\section*{Interdiffusion, thermodynamic factor and the Darken limit}

\paragraph{Premises and notation.}
A classical, isotropic, one-phase liquid at temperature $T$ and pressure $p$ holds $N_a=x_aN$ particles of mass $m_a$ ($a=1,2$) in a large volume $V$. Set $n=N/V$, $n_a=x_an$ and $\bar m=x_1m_1+x_2m_2$. Chemical potentials $\mu_a$ are per particle. The dynamics conserves momentum, and equilibrium is invariant under time reversal. Spatial correlations are short-ranged, and the time integrals below converge. Time correlations are canonical averages at total momentum $\mathbf P=0$.

\subsection*{Problem 1. The concentration current}
Let the local densities be $n_a+\delta n_a$, the flow velocities $\mathbf u_a$, and the local mole fraction of species 1 be $x_1+\delta x$. To first order, find the current that transports $\delta x$. Give its microscopic form.

\paragraph{Solution.}
Linearising the mole fraction gives $n\,\delta x=x_2\,\delta n_1-x_1\,\delta n_2$. The continuity equations $\partial_t\delta n_a=-n_a\nabla\cdot\mathbf u_a$ then yield
\begin{equation}
n\,\partial_t\delta x=-\nabla\cdot\mathbf J,\qquad
\mathbf J=nx_1x_2(\mathbf u_1-\mathbf u_2).
\end{equation}
Equivalently $\mathbf J=n_1(\mathbf u_1-\mathbf u)$, the flux of species 1 relative to $\mathbf u=x_1\mathbf u_1+x_2\mathbf u_2$. Define the interdiffusion coefficient $D_{12}$ by Fick's law at uniform $T$ and $p$:
\begin{equation}\label{eq:fick}
\mathbf J=-nD_{12}\nabla\delta x,\qquad
\partial_t\delta x=D_{12}\nabla^2\delta x .
\end{equation}
With $\bar{\mathbf v}_a$ the mean velocity of the particles of species $a$, the microscopic form of $\int\mathbf J\,dV$ is
\begin{equation}\label{eq:j}
\mathbf j=x_2\sum_{i\in1}\mathbf v_i-x_1\sum_{i\in2}\mathbf v_i
=Nx_1x_2(\bar{\mathbf v}_1-\bar{\mathbf v}_2).
\end{equation}
Adding a common velocity to all particles leaves $\mathbf j$ unchanged.

\subsection*{Problem 2. The thermodynamic factor}
Define the activity coefficient by $\mu_1=\mu_1^\circ(T,p)+k_BT\ln(x_1\gamma_1)$, and set
\begin{equation}
\Phi=1+\left(\frac{\partial\ln\gamma_1}{\partial\ln x_1}\right)_{T,p},\qquad
S_{cc}(q)=\frac1N\Bigl\langle\Bigl|x_2\sum_{i\in1}e^{-i\mathbf q\cdot\mathbf r_i}-x_1\sum_{i\in2}e^{-i\mathbf q\cdot\mathbf r_i}\Bigr|^2\Bigr\rangle .
\end{equation}
For a stable mixture, $\Phi>0$, express $\Phi$ through the limit $q\to0$, written $S_{cc}(0)$.

\paragraph{Solution.}
Let a prime denote $\partial/\partial x_1$ at fixed $T$ and $p$. By definition $\mu_1'=k_BT\Phi/x_1$. The Gibbs--Duhem relation $x_1\mu_1'+x_2\mu_2'=0$ gives
\begin{equation}\label{eq:mu}
(\mu_1-\mu_2)'=\frac{\mu_1'}{x_2}=\frac{k_BT\,\Phi}{x_1x_2}.
\end{equation}
For short-ranged correlations, $S_{cc}(0)=\langle C^2\rangle/N$, where $C=x_2\,\delta N_1-x_1\,\delta N_2$ is built from the number fluctuations of a large open volume with mean population $N$.

Shift $\mu_1$ by $x_2h$ and $\mu_2$ by $-x_1h$. The grand-canonical weight acquires the factor $e^{hC/k_BT}$, so to first order in $h$
\begin{equation}
N\,\delta x=\langle C\rangle_h=\frac{h\langle C^2\rangle}{k_BT}.
\end{equation}
The pressure is unchanged, since $dp=n_1x_2h-n_2x_1h=0$, while $\mu_1-\mu_2$ changes by $h$. Hence \eqref{eq:mu} applies and gives $\delta x=hx_1x_2/(k_BT\Phi)$. Equating the two expressions for $\delta x$,
\begin{equation}\label{eq:phi}
\Phi=\frac{x_1x_2}{S_{cc}(0)}.
\end{equation}
An ideal mixture, $\gamma_1=1$, has $\Phi=1$ and $S_{cc}(0)=x_1x_2$.

\subsection*{Problem 3. Response to opposing forces}
Apply a weak uniform force $x_2\mathbf F$ to each particle of species 1 and $-x_1\mathbf F$ to each particle of species 2. Find the steady current.

\paragraph{Solution.}
The total force vanishes, so $\mathbf P$ stays zero. The perturbation is $-\mathbf F\cdot\mathbf R$, with
\begin{equation}
\mathbf R=x_2\sum_{i\in1}\mathbf r_i-x_1\sum_{i\in2}\mathbf r_i,\qquad \dot{\mathbf R}=\mathbf j .
\end{equation}
Kubo's classical formula states that a weak perturbation $-FA$, switched on in equilibrium at $t=0$, changes an observable $B$ by
\begin{equation}
\delta\langle B(t)\rangle=\frac{F}{k_BT}\int_0^t\langle\dot A(0)B(s)\rangle\,ds .
\end{equation}
Take for $A$ and $B$ the components of $\mathbf R$ and $\mathbf j$ along $\mathbf F$. By isotropy their correlation is one third of $\langle\mathbf j(0)\cdot\mathbf j(s)\rangle$. Letting $t\to\infty$ and dividing by $V$,
\begin{equation}\label{eq:lambda}
\mathbf J=\frac{nx_1x_2\Lambda}{k_BT}\,\mathbf F,\qquad
\Lambda=\frac{1}{3Nx_1x_2}\int_0^\infty\langle\mathbf j(0)\cdot\mathbf j(t)\rangle\,dt .
\end{equation}

\subsection*{Problem 4. The Green--Kubo relation}
Assume local equilibrium and, at uniform $T$ and $p$, a local linear law $\mathbf J=L\mathbf F-\tilde L\,\nabla(\mu_1-\mu_2)$. Find $D_{12}$.

\paragraph{Solution.}
Equation \eqref{eq:lambda} fixes $L=nx_1x_2\Lambda/k_BT$. To find $\tilde L$, let $\mathbf F=-\nabla U$ with a weak, slowly varying $U(\mathbf r)$. The net force density vanishes to first order, so $p$ stays uniform. In equilibrium $\mu_1+x_2U$ and $\mu_2-x_1U$ are uniform, whence $\nabla(\mu_1-\mu_2)=\mathbf F$. The equilibrium current is zero, so $\tilde L=L$.

Now set $\mathbf F=0$ and impose a composition gradient. With \eqref{eq:mu}, $\mathbf J=-n\Phi\Lambda\nabla\delta x$. Comparison with \eqref{eq:fick} and use of \eqref{eq:phi} give
\begin{equation}\label{eq:gk}
\boxed{D_{12}=\Phi\Lambda=\frac{x_1x_2}{S_{cc}(0)}\,\frac{1}{3Nx_1x_2}\int_0^\infty\langle\mathbf j(0)\cdot\mathbf j(t)\rangle\,dt}
\end{equation}
for small, slowly varying composition changes at uniform $T$ and $p$.

\subsection*{Problem 5. Self and distinct correlations}
Define the self-diffusion coefficients and the distinct-particle integrals by
\begin{align}
D_a&=\frac13\int_0^\infty\langle\mathbf v_i(0)\cdot\mathbf v_i(t)\rangle\,dt,\qquad i\in a,\\
f_{ab}&=\frac{1}{3Nx_ax_b}\sum_{i\in a}\;\sum_{k\in b,\,k\ne i}\int_0^\infty\langle\mathbf v_i(0)\cdot\mathbf v_k(t)\rangle\,dt .
\end{align}
Express $D_{12}$ through them. Can all $f_{ab}$ vanish?

\paragraph{Solution.}
Time reversal gives $f_{12}=f_{21}$. Insert \eqref{eq:j} into \eqref{eq:lambda} and separate the terms with $i=k$:
\begin{equation}
x_1x_2\Lambda=x_2^2(x_1D_1+x_1^2f_{11})+x_1^2(x_2D_2+x_2^2f_{22})-2x_1^2x_2^2f_{12}.
\end{equation}
Therefore
\begin{equation}\label{eq:split}
D_{12}=\Phi\,(x_2D_1+x_1D_2+x_1x_2\Delta),\qquad \Delta=f_{11}+f_{22}-2f_{12}.
\end{equation}
Dropping the distinct-particle term $\Delta$ gives the Darken form
\begin{equation}\label{eq:darken}
\boxed{D_{12}^{\mathrm D}=\Phi\,(x_2D_1+x_1D_2)}
\end{equation}
Next, correlate $\sum_{i\in a}\mathbf v_i(0)$ with $\mathbf P(t)=0$ and integrate over time:
\begin{equation}\label{eq:sum}
m_1(D_1+x_1f_{11})+m_2x_2f_{12}=0,\qquad
m_2(D_2+x_2f_{22})+m_1x_1f_{12}=0 .
\end{equation}
For $D_a>0$ the $f_{ab}$ thus cannot all vanish. Eliminating $f_{11}$ and $f_{22}$ from \eqref{eq:split} leaves
\begin{equation}\label{eq:f12}
\Lambda=-\frac{\bar m^2}{m_1m_2}\,f_{12},
\end{equation}
so $\Lambda>0$ requires $f_{12}<0$. The Darken limit is the cancellation $f_{11}+f_{22}=2f_{12}$.

\subsection*{Problem 6. A Langevin model}
Let every pair $i\in a$, $k\in b$ be coupled by a friction $\zeta_{ab}/N$, with $\zeta_{ab}=\zeta_{ba}>0$:
\begin{equation}
m_a\dot{\mathbf v}_i=\sum_{k\ne i}\Bigl[-\frac{\zeta_{ab}}{N}(\mathbf v_i-\mathbf v_k)+\boldsymbol\xi_{ik}\Bigr].
\end{equation}
The Gaussian forces $\boldsymbol\xi_{ik}=-\boldsymbol\xi_{ki}$ have zero mean and are independent between pairs and between Cartesian components. Each component has the autocorrelation $2k_BT(\zeta_{ab}/N)\,\delta(t-t')$. Find $\Lambda$, $D_a$ and $\Delta$ for $N\to\infty$.

\paragraph{Solution.}
The pair forces cancel in the sum, so $\mathbf P$ is conserved. By the fluctuation--dissipation theorem the Maxwell distribution at $\mathbf P=0$ is stationary. Averaging the equation of motion over each species shows that the correlation of $\mathbf j$ decays as $e^{-t/\tau_j}$, with
\begin{equation}\label{eq:tau}
\frac1{\tau_j}=\zeta_{12}\Bigl(\frac{x_2}{m_1}+\frac{x_1}{m_2}\Bigr),\qquad
\langle\mathbf j^2\rangle=3Nx_1x_2k_BT\Bigl(\frac{x_2}{m_1}+\frac{x_1}{m_2}\Bigr).
\end{equation}
The variance follows from equipartition; the constraint $\mathbf P=0$ does not alter it, because $\mathbf j$ is independent of the centre-of-mass velocity.

The deviation $\mathbf v_i-\bar{\mathbf v}_a$ has variance $3(1-1/N_a)k_BT/m_a$ and relaxes at the rate $z_a/m_a$, where
\begin{equation}
z_1=x_1\zeta_{11}+x_2\zeta_{12},\qquad z_2=x_1\zeta_{12}+x_2\zeta_{22}.
\end{equation}
At $\mathbf P=0$ the mean $\bar{\mathbf v}_a$ is proportional to $\mathbf j/N$ and adds a term of order $1/N$ to $D_a$. Integrating the exponentials,
\begin{equation}\label{eq:model}
\Lambda=\frac{k_BT}{\zeta_{12}},\qquad D_a=\frac{k_BT}{z_a}.
\end{equation}
Since $z_1z_2-\zeta_{12}(x_1z_1+x_2z_2)=x_1x_2(\zeta_{11}\zeta_{22}-\zeta_{12}^2)$, equation \eqref{eq:split} gives
\begin{equation}\label{eq:delta}
\Delta=k_BT\,\frac{\zeta_{11}\zeta_{22}-\zeta_{12}^2}{\zeta_{12}z_1z_2}.
\end{equation}
Set $r=\zeta_{12}/\sqrt{\zeta_{11}\zeta_{22}}$. The Darken form equals $D_{12}$ for $r=1$, exceeds it for $r>1$, and falls below it for $r<1$.

\subsection*{Problem 7. A model of liquid Na--K}
Take Na as species 1 and K as species 2, with $m_1=22.99$ amu and $m_2=39.10$ amu, at $T=400$ K. Model the thermodynamics by a regular solution with Gibbs energy per particle
\begin{equation}
g=x_1\mu_1^\circ+x_2\mu_2^\circ+k_BT(x_1\ln x_1+x_2\ln x_2)+wx_1x_2
\end{equation}
and an assumed $w=30$ meV. Take the velocity correlations from Problem 6, with frictions independent of composition. Fix $\zeta_{aa}=k_BT/D_a^\circ$ by assumed pure-liquid self-diffusion coefficients $D_1^\circ=6$ and $D_2^\circ=8$ nm$^2$/ns. Compare two assumed cross frictions, $r=1$ and $r=1.5$.

Find $S_{cc}(0)$, $D_{12}$ and the error of the Darken form. For the equimolar alloy, find the $f_{ab}$ at $r=1$ and the decay time of a composition wave of wavelength $\lambda=1$ mm at $r=1.5$.

\paragraph{Solution.}
From $\mu_1=g+x_2g'$ follows $k_BT\ln\gamma_1=wx_2^2$. With \eqref{eq:gk} and \eqref{eq:model},
\begin{equation}
\Phi=1-\frac{2wx_1x_2}{k_BT},\qquad
D_{12}=\Bigl(1-\frac{2wx_1x_2}{k_BT}\Bigr)\frac{\sqrt{D_1^\circ D_2^\circ}}{r}.
\end{equation}
Here $w/k_BT=0.870$ is below 2, so $\Phi>0$ at every composition. The kinetic factor is $\Lambda=6.93$ nm$^2$/ns for $r=1$ and $4.62$ nm$^2$/ns for $r=1.5$. All values are the model's; the table gives diffusion coefficients in nm$^2$/ns.

\begin{center}
\begin{tabular}{cccccccc}
\hline
 & & & $r=1$ & \multicolumn{4}{c}{$r=1.5$}\\
$x_{\mathrm{Na}}$ & $S_{cc}(0)$ & $\Phi$ & $D_{12}=D_{12}^{\mathrm D}$ & $D_1$ & $D_2$ & $D_{12}^{\mathrm D}$ & $D_{12}$\\
\hline
0.2 & 0.222 & 0.721 & 5.00 & 4.84 & 6.98 & 3.80 & 3.33\\
0.5 & 0.443 & 0.565 & 3.91 & 5.22 & 5.86 & 3.13 & 2.61\\
0.8 & 0.222 & 0.721 & 5.00 & 5.66 & 5.05 & 3.73 & 3.33\\
\hline
\end{tabular}
\end{center}

Because $\Lambda$ is independent of composition, $D_{12}$ has its minimum with $\Phi$, at $x_1=1/2$. There $S_{cc}(0)$ exceeds its ideal value $1/4$ by the factor $1.77$, and $D_{12}$ lies below $\Lambda$ by the same factor.

The product $D_{12}=\Phi\Lambda$ and the Darken form \eqref{eq:darken} are plotted against composition for both cross frictions, at $T=400$ K and $w=30$ meV. For $r=1$ the two coincide at every composition. For $r=1.5$ the Darken form lies above $D_{12}$ and meets it only in the dilute limits, where the term $x_1x_2\Delta$ in \eqref{eq:split} vanishes and both tend to $\Lambda$.

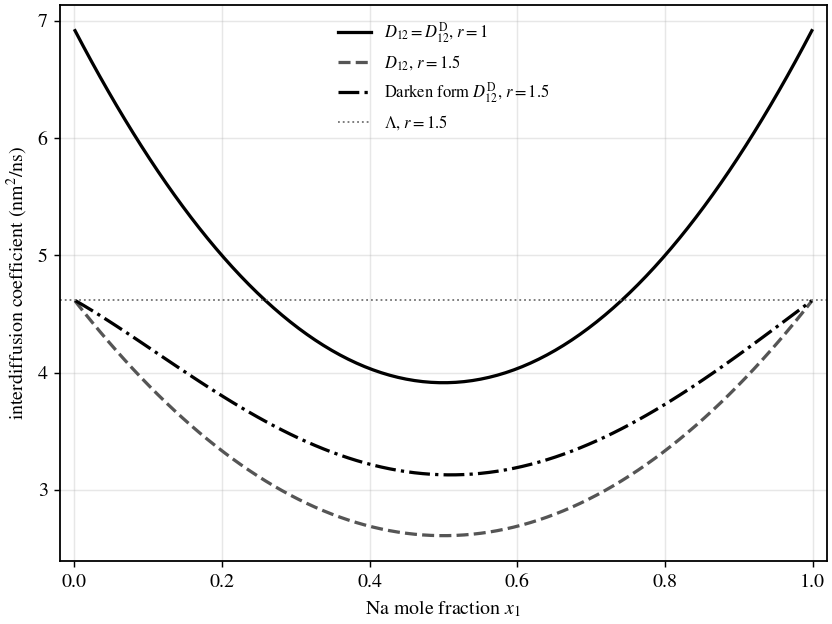

For $r=1$ and $x_1=1/2$, equations \eqref{eq:f12} and \eqref{eq:sum} give $f_{12}=-6.46$, $f_{11}=-1.87$ and $f_{22}=-11.1$ nm$^2$/ns. These cancel in $\Delta$, as \eqref{eq:delta} requires.

For $r=1.5$ and $x_1=1/2$, equation \eqref{eq:delta} gives $\Delta=-3.68$ nm$^2$/ns, and the Darken form \eqref{eq:darken} overestimates $D_{12}$ by 19.9\,\%. By \eqref{eq:tau} the current correlation decays in $\tau_j=40.2$ fs. By \eqref{eq:fick} the composition wave decays as $e^{-t/\tau_c}$, with
\begin{equation}
\tau_c=\frac{\lambda^2}{4\pi^2D_{12}}=9.71\ \mathrm{s}.
\end{equation}